# Queue-time limit from reversible Langmuir uptake

An oxide-covered wafer waits in air that contains triethyl phosphate, $(\mathrm{C_2H_5O})_3\mathrm{PO}$, and then enters a furnace. Each adsorbed molecule carries one phosphorus atom, so a limit on the phosphorus areal density at loading is also a limit $N_\mathrm{lim}$ on the areal density of adsorbed molecules. The queue-time limit is the waiting time at which an initially clean wafer reaches $N_\mathrm{lim}$.

## Premises and symbols

1. The oxide has $N_s$ identical adsorption sites per unit area. Each site holds at most one molecule.
2. The sites are independent: the state of one site does not change the rates at another.
3. An empty site fills at the rate $a = kC$, where $C$ is the number density of the vapour at the surface and $k$ is the adsorption coefficient per site.
4. A filled site empties at the rate $d$, and the molecule leaves intact. Adsorbed molecules do not react while the wafer waits.
5. $C$, $k$ and $d$ are constant during the wait. In particular, uptake by the wafer does not lower $C$.
6. The wafer is clean at $t=0$, and $0<N_\mathrm{lim}<N_s$.

Here $a>0$ and $d\ge 0$. Both are rates per site, with the unit 1/s. The coefficient $k$ has the unit cm³/s if $C$ is in 1/cm³. The symbol $N(t)$ denotes the mean areal density of adsorbed molecules.

## Step 1: the balance

At time $t$ there are $N_s-N$ empty and $N$ filled sites per unit area. In a short interval $\mathrm{d}t$ an empty site fills with probability $a\,\mathrm{d}t$, and a filled site empties with probability $d\,\mathrm{d}t$. The mean gain is therefore $a(N_s-N)\,\mathrm{d}t$ and the mean loss is $dN\,\mathrm{d}t$. Their difference gives

$$
\frac{\mathrm{d}N}{\mathrm{d}t}=a(N_s-N)-dN .
$$

Collecting the terms in $N$ gives

$$
\frac{\mathrm{d}N}{\mathrm{d}t}=aN_s-\lambda N,\qquad \lambda=a+d .
$$

The relaxation rate $\lambda$ is the sum of the two rates, because a growing $N$ both removes empty sites and adds molecules that can leave.

## Step 2: the steady density

Setting the derivative to zero gives the steady density

$$
N_\infty=\frac{aN_s}{a+d}.
$$

With $aN_s=\lambda N_\infty$ the balance becomes

$$
\frac{\mathrm{d}N}{\mathrm{d}t}=\lambda\,(N_\infty-N).
$$

The net uptake rate is proportional to the distance from the steady density.

## Step 3: the density at time t

Move the term in $N$ to the left and multiply by $e^{\lambda t}$:

$$
e^{\lambda t}\frac{\mathrm{d}N}{\mathrm{d}t}+\lambda e^{\lambda t}N=\lambda N_\infty e^{\lambda t}.
$$

By the product rule the left side is the derivative of $e^{\lambda t}N$. Integration from $0$ to $t$, with $N(0)=0$, gives

$$
e^{\lambda t}N(t)=N_\infty\left(e^{\lambda t}-1\right).
$$

Division by $e^{\lambda t}$ yields

$$
N(t)=\frac{aN_s}{a+d}\left[1-e^{-(a+d)t}\right].
$$

The derivative of this expression is $aN_s e^{-\lambda t}$, which is positive. The density thus rises strictly from zero towards $N_\infty$, and it stays below $N_\infty$ at every finite time.

## Step 4: can the limit be reached?

Since $N(t)$ is continuous and strictly increasing, there are two cases.

- **$N_\infty>N_\mathrm{lim}$:** the density crosses the limit once, at a finite time.
- **$N_\infty\le N_\mathrm{lim}$:** the limit is not reached at any finite time. In the case of equality, the density approaches the limit from below without attaining it.

The condition for a finite queue-time limit can be written in terms of the concentration. From $aN_s>(a+d)N_\mathrm{lim}$ follows $a(N_s-N_\mathrm{lim})>dN_\mathrm{lim}$. The bracket is positive by premise 6, so division by it keeps the direction of the inequality. With $a=kC$,

$$
C>C^*,\qquad C^*=\frac{d\,N_\mathrm{lim}}{k\,(N_s-N_\mathrm{lim})}.
$$

At or below the threshold $C^*$, adsorption sets no limit on the queue time under these premises. Without desorption, $d=0$, the threshold is zero and every positive concentration leads to a finite limit.

## Step 5: the queue-time limit

Let $N_\infty>N_\mathrm{lim}$ and set $N(t_q)=N_\mathrm{lim}$. Division by $N_\infty$ gives

$$
e^{-(a+d)t_q}=1-x,\qquad x=\frac{N_\mathrm{lim}}{N_\infty}=\frac{N_\mathrm{lim}(a+d)}{aN_s}.
$$

Because $0<x<1$, the right side lies between 0 and 1 and has a real, negative logarithm. Taking it and dividing by $-(a+d)$ gives the result:

$$
\boxed{\,t_q=-\frac{1}{a+d}\,\ln\!\left[1-\frac{N_\mathrm{lim}(a+d)}{aN_s}\right]\quad\text{for}\quad \frac{aN_s}{a+d}>N_\mathrm{lim}\,}
$$

As $x$ approaches 1 from below at fixed $\lambda$, the logarithm tends to $-\infty$ and $t_q$ grows without bound. This joins the finite case to the case in which the limit is not reached.

## Step 6: bounds that need no logarithm

The balance can also be separated. On the interval $0\le N\le N_\mathrm{lim}$ the net rate is positive, so

$$
t_q=\int_0^{N_\mathrm{lim}}\frac{\mathrm{d}N}{aN_s-(a+d)N}.
$$

The denominator falls from $aN_s$ at the start to $aN_s-(a+d)N_\mathrm{lim}$ at the end. Replacing it by its largest and then by its smallest value brackets the integral:

$$
\frac{N_\mathrm{lim}}{aN_s}<t_q<\frac{N_\mathrm{lim}}{aN_s-(a+d)N_\mathrm{lim}} .
$$

The lower bound, called $t_\mathrm{lin}$ below, is the time at which the limit would be reached if the initial uptake rate persisted. A queue rule based on $t_\mathrm{lin}$ is therefore on the safe side within the model. Expansion of the logarithm for small $x$ shows how the two times merge:

$$
t_q=t_\mathrm{lin}\left(1+\frac{x}{2}+\frac{x^2}{3}+\dots\right).
$$

## Step 7: effect of the concentration

Multiply the integral by $a$:

$$
a\,t_q=\int_0^{N_\mathrm{lim}}\frac{\mathrm{d}N}{N_s-N-(d/a)N}.
$$

If $d>0$, a larger $a$ reduces $d/a$, enlarges the denominator and lowers the integral. The product $a\,t_q$ thus falls as $C$ rises. Doubling $C$ cuts the queue-time limit to less than half. Read in the other direction, halving $C$ either more than doubles the limit or removes it altogether. For $d=0$ the product does not depend on $a$, and $t_q$ is inversely proportional to $C$.

## Step 8: interrupted waits and used-up budget

Suppose a wafer already carries $N_0$, with $0\le N_0<N_\mathrm{lim}<N_\infty$. Integrating the same balance from $N_0$ instead of zero gives the remaining time

$$
t_\mathrm{rem}=\frac{1}{a+d}\ln\frac{N_\infty-N_0}{N_\infty-N_\mathrm{lim}} .
$$

If the wafer moves to an area with another constant concentration, the density at the moment of the move becomes $N_0$, and $a$ and $N_\infty$ take their new values.

The budget $N_\mathrm{lim}$ is not used up evenly. At half the queue-time limit the fraction already used is

$$
\frac{N(t_q/2)}{N_\mathrm{lim}}=\frac{1-e^{-\lambda t_q/2}}{1-e^{-\lambda t_q}}=\frac{1}{1+e^{-\lambda t_q/2}}>\frac12 ,
$$

where the second equality uses $1-y^2=(1-y)(1+y)$ with $y=e^{-\lambda t_q/2}$. The first half of the wait takes up more than the second half.

## Numerical illustration: triethyl phosphate on oxide before a furnace step

The site density and the two rate parameters below are assumed, so the results belong to this model surface. The concentration and the allowed density are set as conditions of the exercise.

| Quantity | Value | Status |
|---|---|---|
| Vapour concentration $C$ | 3 × 10⁸ cm⁻³ | given |
| Allowed density $N_\mathrm{lim}$ | 5 × 10¹¹ cm⁻² | given |
| Site density $N_s$ | 2 × 10¹⁴ cm⁻² | assumed |
| Adsorption coefficient $k$ | 2 × 10⁻¹⁶ cm³/s | assumed |
| Desorption rate $d$ | 10⁻⁵ s⁻¹ | assumed |

**Rates.** The adsorption rate per empty site is $a=kC=$ 6.00 × 10⁻⁸ s⁻¹, and the relaxation rate is $\lambda=a+d=$ 1.006 × 10⁻⁵ s⁻¹.

**Reachability.** The steady density is $N_\infty=$ 1.19 × 10¹² cm⁻². It exceeds $N_\mathrm{lim}$, so a finite queue-time limit exists. The ratio is $x=N_\mathrm{lim}/N_\infty=$ 0.419.

**Queue time.** The boxed formula gives

$$
t_q=-\frac{\ln(1-x)}{\lambda},
$$

which is 5.40 × 10⁴ s, or 15.0 hours. The bounds of Step 6 are 11.6 hours and 19.9 hours, and the result lies between them. After half of $t_q$ the wafer has already taken up 56.7 % of the allowed density.

**Cleaner air.** The threshold concentration is $C^*=$ 1.25 × 10⁸ cm⁻³. If filtration lowers $C$ to one third of its given value, the concentration falls below $C^*$. The steady density is then 3.99 × 10¹¹ cm⁻², which is less than $N_\mathrm{lim}$, and the model wafer can wait for any length of time without reaching the limit. At the original concentration it must enter the furnace before 15.0 hours have passed.

The plot below shows the density $N(t)$ on an initially clean wafer at the given concentration and at one third of it, with $N_s$, $k$ and $d$ held at the values in the table. At the given concentration the curve crosses $N_\mathrm{lim}$ at $t_q=$ 15.0 hours and continues towards its higher steady density. In the cleaner air it levels off below the limit.

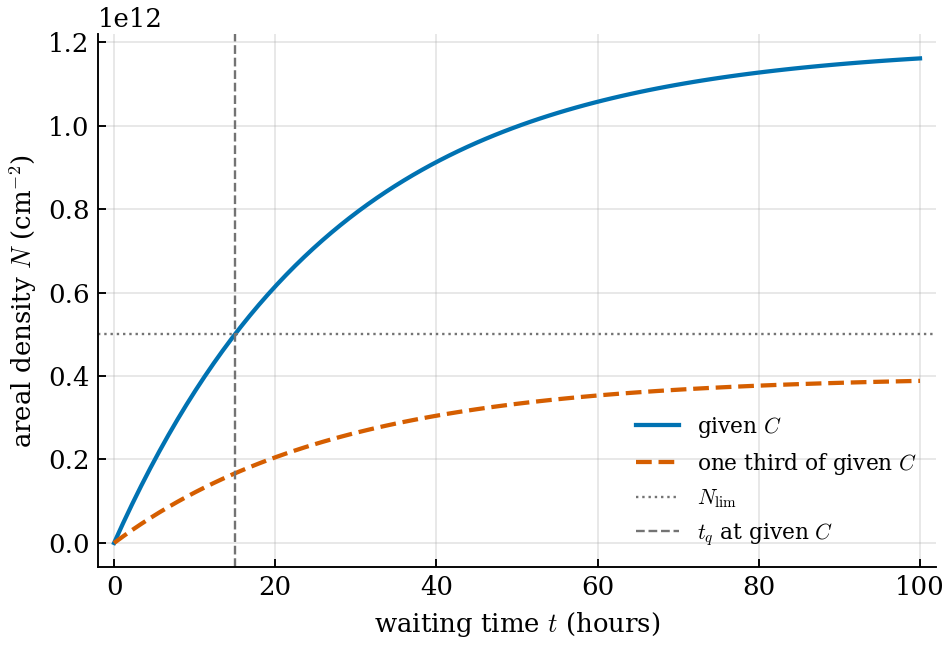

